## Autoionisation against fluorescence for the 2s² ¹S resonance

**Lecturer:** Here is the problem.

> **Problem.** A two-electron ion has nuclear charge $Z$. The configurations 2s² and 2p² form two ¹S levels, and the lower one carries the label 2s² ¹S. The Hamiltonian is nonrelativistic and the nucleus is infinitely heavy. Keep the leading term in $1/Z$ of each decay rate, and count electric-dipole photons alone. Find
>
> (a) the autoionisation width $\Gamma_a$ and rate $A_a=\Gamma_a/\hbar$,
> (b) the radiative rate $A_r(Z)$,
> (c) the fluorescence yield $\omega_f=A_r/(A_r+A_a)$ at $Z=1$ (H⁻) and $Z=3$ (Li⁺),
> (d) the charge at which $\omega_f=1/2$.
>
> **Data.** $E_h$ = 27.2114 eV, $\hbar$ = 6.58212 × 10⁻¹⁶ eV s, $\alpha$ = 0.00729735.

### Powers of Z

**Student:** The orbitals shrink as $1/Z$, so the repulsion grows as $Z$. Shouldn't the width grow as $Z^2$?

**Lecturer:** The squared matrix element of the repulsion between two bound states does grow as $Z^2$. Here the final state is a continuum state. Put $x=Zr/a_0$:

$$H=Z^2E_h\left[h_1+h_2+\frac1Z\,\frac1{x_{12}}\right],\qquad h=-\tfrac12\nabla_x^2-\frac1x .$$

The repulsion is $ZE_h/x_{12}$. Normalise the continuum by $\langle\varepsilon|\varepsilon'\rangle=\delta(\varepsilon-\varepsilon')$ and write $\varepsilon=Z^2E_h\,e$. Since $\delta(\varepsilon-\varepsilon')=\delta(e-e')/(Z^2E_h)$, we have $|\varepsilon\rangle=|e\rangle/(Z\sqrt{E_h})$. The coupling is therefore

$$V=ZE_h\cdot\frac{1}{Z\sqrt{E_h}}\;v=\sqrt{E_h}\;v,\qquad \Gamma_a=2\pi|V|^2=2\pi v^2E_h ,$$

where $v$ is a pure number without $Z$. The bracket in $H$ depends on $Z$ through $1/Z$, so when the width has an expansion in that parameter, its next term is of order $1/Z$.

**Student:** And the photon?

**Lecturer:** The dipole rate goes as frequency cubed times dipole squared. With an energy gap proportional to $Z^2$ and a length proportional to $1/Z$, that is $Z^6Z^{-2}=Z^4$.

### The level emits through its 2p² part

**Student:** But 2s² can't emit that photon. The dipole operator moves one electron, and 2s → 1s has no dipole element.

**Lecturer:** Correct for the pure configuration. However, 2s² and 2p² are degenerate under $h_1+h_2$, so the repulsion mixes them at zeroth order. Let $P_{nl}(x)$ be the radial functions:

$$P_{1s}=2xe^{-x},\quad P_{2s}=\frac{x(1-x/2)e^{-x/2}}{\sqrt2},\quad P_{2p}=\frac{x^2e^{-x/2}}{2\sqrt6}.$$

Define

$$R^k(ab;cd)=\iint P_a(x_1)P_c(x_1)\frac{x_<^k}{x_>^{k+1}}P_b(x_2)P_d(x_2)\,dx_1dx_2 .$$

The angular factors are $1/4\pi$ for 2s² and $\sqrt3\cos\theta_{12}/4\pi$ for 2p² ¹S. Averaging them with the multipoles of $1/x_{12}$ gives, in units of $ZE_h$,

- $w_{ss}=R^0(2s2s;2s2s)$ = 0.1504
- $w_{pp}=R^0(2p2p;2p2p)+\tfrac25R^2(2p2p;2p2p)$ = 0.2168
- $w_{sp}=R^1(2s2s;2p2p)/\sqrt3$ = 0.05074

**Student:** Doesn't the mixing fade as $Z$ grows?

**Lecturer:** All three elements carry the same factor $Z$, so the eigenvectors don't depend on it. With $\Delta=\sqrt{(w_{pp}-w_{ss})^2/4+w_{sp}^2}$, the lower root is $\lambda=(w_{ss}+w_{pp})/2-\Delta$ = 0.1230. Its state is

$$c_s|2s^2\rangle-c_p|2p^2\rangle,\qquad c_p^2=\frac12\left(1-\frac{w_{pp}-w_{ss}}{2\Delta}\right),\quad c_s^2=1-c_p^2 .$$

The 2p² weight is $c_p^2$ = 0.2262. The minus sign follows from $w_{sp}>0$.

### The continuum integral

**Student:** Which continuum do we need?

**Lecturer:** At leading order the level lies at $-Z^2E_h/4$, below the $n=2$ threshold at $-Z^2E_h/8$. The ion is left in 1s, and $L=0$ makes the free electron an s wave. Energy conservation, $-\tfrac14=-\tfrac12+e$, gives $e=\tfrac14$ and $k=\sqrt{2e}=1/\sqrt2$. The free electron's radial function is $P_e=Nf$, with

$$f(x)=x\,e^{-ikx}{}_1F_1\!\left(1+\tfrac ik;2;2ikx\right),\qquad N=\frac{2}{\sqrt{1-e^{-2\pi/k}}} .$$

This $N$ gives the asymptotic amplitude $\sqrt{2/(\pi k)}$ that energy normalisation requires.

The symmetrised final state $(|1s,e\rangle+|e,1s\rangle)/\sqrt2$ supplies a factor $\sqrt2$:

$$v=\sqrt2\left[c_sR^0(2s2s;1s\,e)-\frac{c_p}{\sqrt3}R^1(2p2p;1s\,e)\right].$$

**Student:** So we need two double integrals with a hypergeometric function?

**Lecturer:** Do the inner one first. The potentials of the densities $P_{1s}P_{2s}$ with $k=0$ and $P_{1s}P_{2p}$ with $k=1$ in the multipole formula are

$$Y_0=\frac{2\sqrt2}{27}(2+3x)e^{-3x/2},$$

$$Y_1=\frac1{\sqrt6}\left[\frac{2^8}{3^4}\frac{1-e^{-3x/2}}{x^2}-e^{-3x/2}\left(\frac{4x}3+\frac{32}9+\frac{2^7}{3^3x}\right)\right].$$

The outer integrands are then

$$P_{2s}Y_0P_e=\frac{2N}{27}\left(2x+2x^2-\tfrac32x^3\right)e^{-2x}f,$$

$$P_{2p}Y_1P_e=\frac N{12}\left[\frac{2^8}{3^4}\left(e^{-x/2}-e^{-2x}\right)-\left(\frac{4x^3}3+\frac{32x^2}9+\frac{2^7x}{3^3}\right)e^{-2x}\right]f .$$

Everything reduces to one Laplace transform. Integrating the series of ${}_1F_1$ term by term, and continuing the result analytically in $s$, gives

$$J(s)=\int_0^\infty e^{-sx}f\,dx=\frac{\exp\left[-\frac2k\arctan\frac ks\right]}{s^2+k^2},\qquad \frac{J'}{J}=\frac{2(1-s)}{s^2+k^2}.$$

A factor $x^m$ in the integrand becomes $(-1)^m$ times the $m$th derivative. At $s=2$ the moments with $x$, $x^2$ and $x^3$ are $\tfrac49J(2)$, $\tfrac4{27}J(2)$ and $-\tfrac{2^6}{3^5}J(2)$. Collecting terms,

$$R^0(2s2s;1s\,e)=\frac{2^8}{3^7}N\,J(2),$$

$$R^1(2p2p;1s\,e)=\frac{2^6}{3^5}N\left[J\!\left(\tfrac12\right)-\tfrac{31}{18}J(2)\right].$$

Their values are 0.01990 and −0.02999.

**Student:** The second one is negative. Does the 2p² part cancel some of the coupling?

**Lecturer:** No, the state has a minus sign too, so the contributions add. The sum is $v$ = 0.03640. Hence

$$\Gamma_a=2\pi v^2E_h .$$

**(a)** $\Gamma_a$ = 0.227 eV, and $A_a=\Gamma_a/\hbar$ = 3.44 × 10¹⁴ s⁻¹.

### The radiative rate

**Student:** Can the level emit to anything besides 1s2p ¹P?

**Lecturer:** The electric-dipole selection rules require an odd ¹P final state. The 2s2p ¹P level has the repulsion term $R^0(2s2p;2s2p)+\tfrac13R^1(2s2p;2p2s)$ = 0.1914 in units of $ZE_h$. This exceeds $\lambda$, so that level lies higher. When a 2p electron drops to 1s, the other stays in 2p, because hydrogenic p orbitals of different energy are orthogonal. That leaves 1s2p ¹P.

For one 2p electron the gap is $\hbar\Omega=\tfrac38Z^2E_h$. The squared dipole element is

$$|d|^2=\frac{2^{15}}{3^{10}}\frac{e_0^2a_0^2}{Z^2},$$

with $e_0$ the elementary charge. Thus

$$A_{2p\to1s}=\frac{\Omega^3|d|^2}{3\pi\varepsilon_0\hbar c^3}=\left(\frac23\right)^8\alpha^3Z^4\frac{E_h}{\hbar}.$$

**Student:** And two electrons can do it, so twice that?

**Lecturer:** Twice, times the 2p² weight. For each dipole component, the amplitude to the symmetrised 1s2p state is $2d/\sqrt6$; three components give $3\cdot\tfrac46|d|^2=2|d|^2$. Therefore

$$A_r=2c_p^2\left(\frac23\right)^8\alpha^3Z^4\frac{E_h}{\hbar}.$$

**(b)** $A_r=A_1Z^4$ with $A_1$ = 2.84 × 10⁸ s⁻¹.

### The yield

**Lecturer:** Divide numerator and denominator of the yield by $A_r$:

$$\omega_f=\frac1{1+a/Z^4},\qquad a=\frac{A_a}{A_1}=\frac{\pi v^2}{c_p^2(2/3)^8\alpha^3}.$$

The units s⁻¹ cancel, and $a$ = 1.21 × 10⁶.

**(c)**

| Ion | $Z$ | $A_a$ (s⁻¹) | $A_r$ (s⁻¹) | $\omega_f$ |
|---|---|---|---|---|
| H⁻ | 1 | 3.44 × 10¹⁴ | 2.84 × 10⁸ | 8.24 × 10⁻⁷ |
| Li⁺ | 3 | 3.44 × 10¹⁴ | 2.30 × 10¹⁰ | 6.67 × 10⁻⁵ |

**Student:** I object to the first row. At $Z=1$ the expansion parameter $1/Z$ is one. Is this a prediction for H⁻?

**Lecturer:** It is the leading term evaluated at $Z=1$. The final level shows why that matters. To first order in the repulsion, 1s2p ¹P at $Z=1$ has the energy

$$E_h\left[-\tfrac58+R^0(1s2p;1s2p)+\tfrac13R^1(1s2p;2p1s)\right],$$

which is −0.3651 $E_h$. That lies above $-\tfrac12E_h$, the energy of H(1s) plus a free electron at rest. The first correction thus moves the final level from below the detachment threshold to above it. The H⁻ row answers the stated leading-order problem; a rate for the physical anion needs the higher terms.

**Student:** Then what makes the yield reach one half: a falling width or a rising photon rate?

**Lecturer:** The photon rate. At this order $A_a$ stays fixed while $A_r$ climbs as $Z^4$. Setting $a/Z^4=1$ gives $Z_{1/2}=a^{1/4}$.

**(d)** $Z_{1/2}$ = 33.2. The smallest whole charge with a yield above one half is 34, within the nonrelativistic leading-order model.

The constant autoionisation rate $A_a$ is set against the radiative rate $A_r$ as a function of $Z$, both at leading order and on logarithmic axes. The rising line of $A_r$ meets the level line of $A_a$ at $Z_{1/2}$ = 33.2. To the left of the crossing electron emission is the faster decay, to the right photon emission.

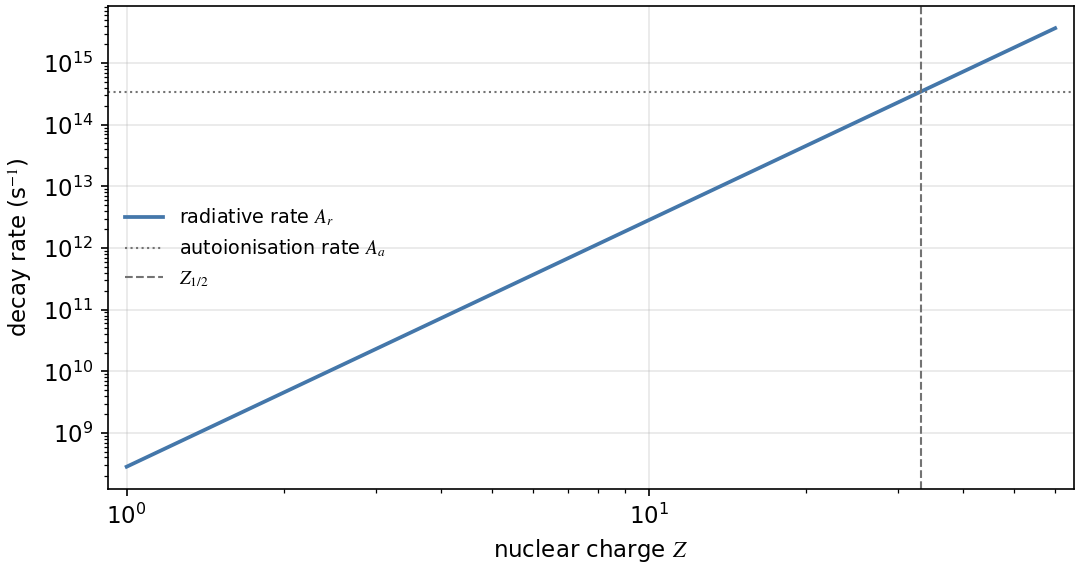

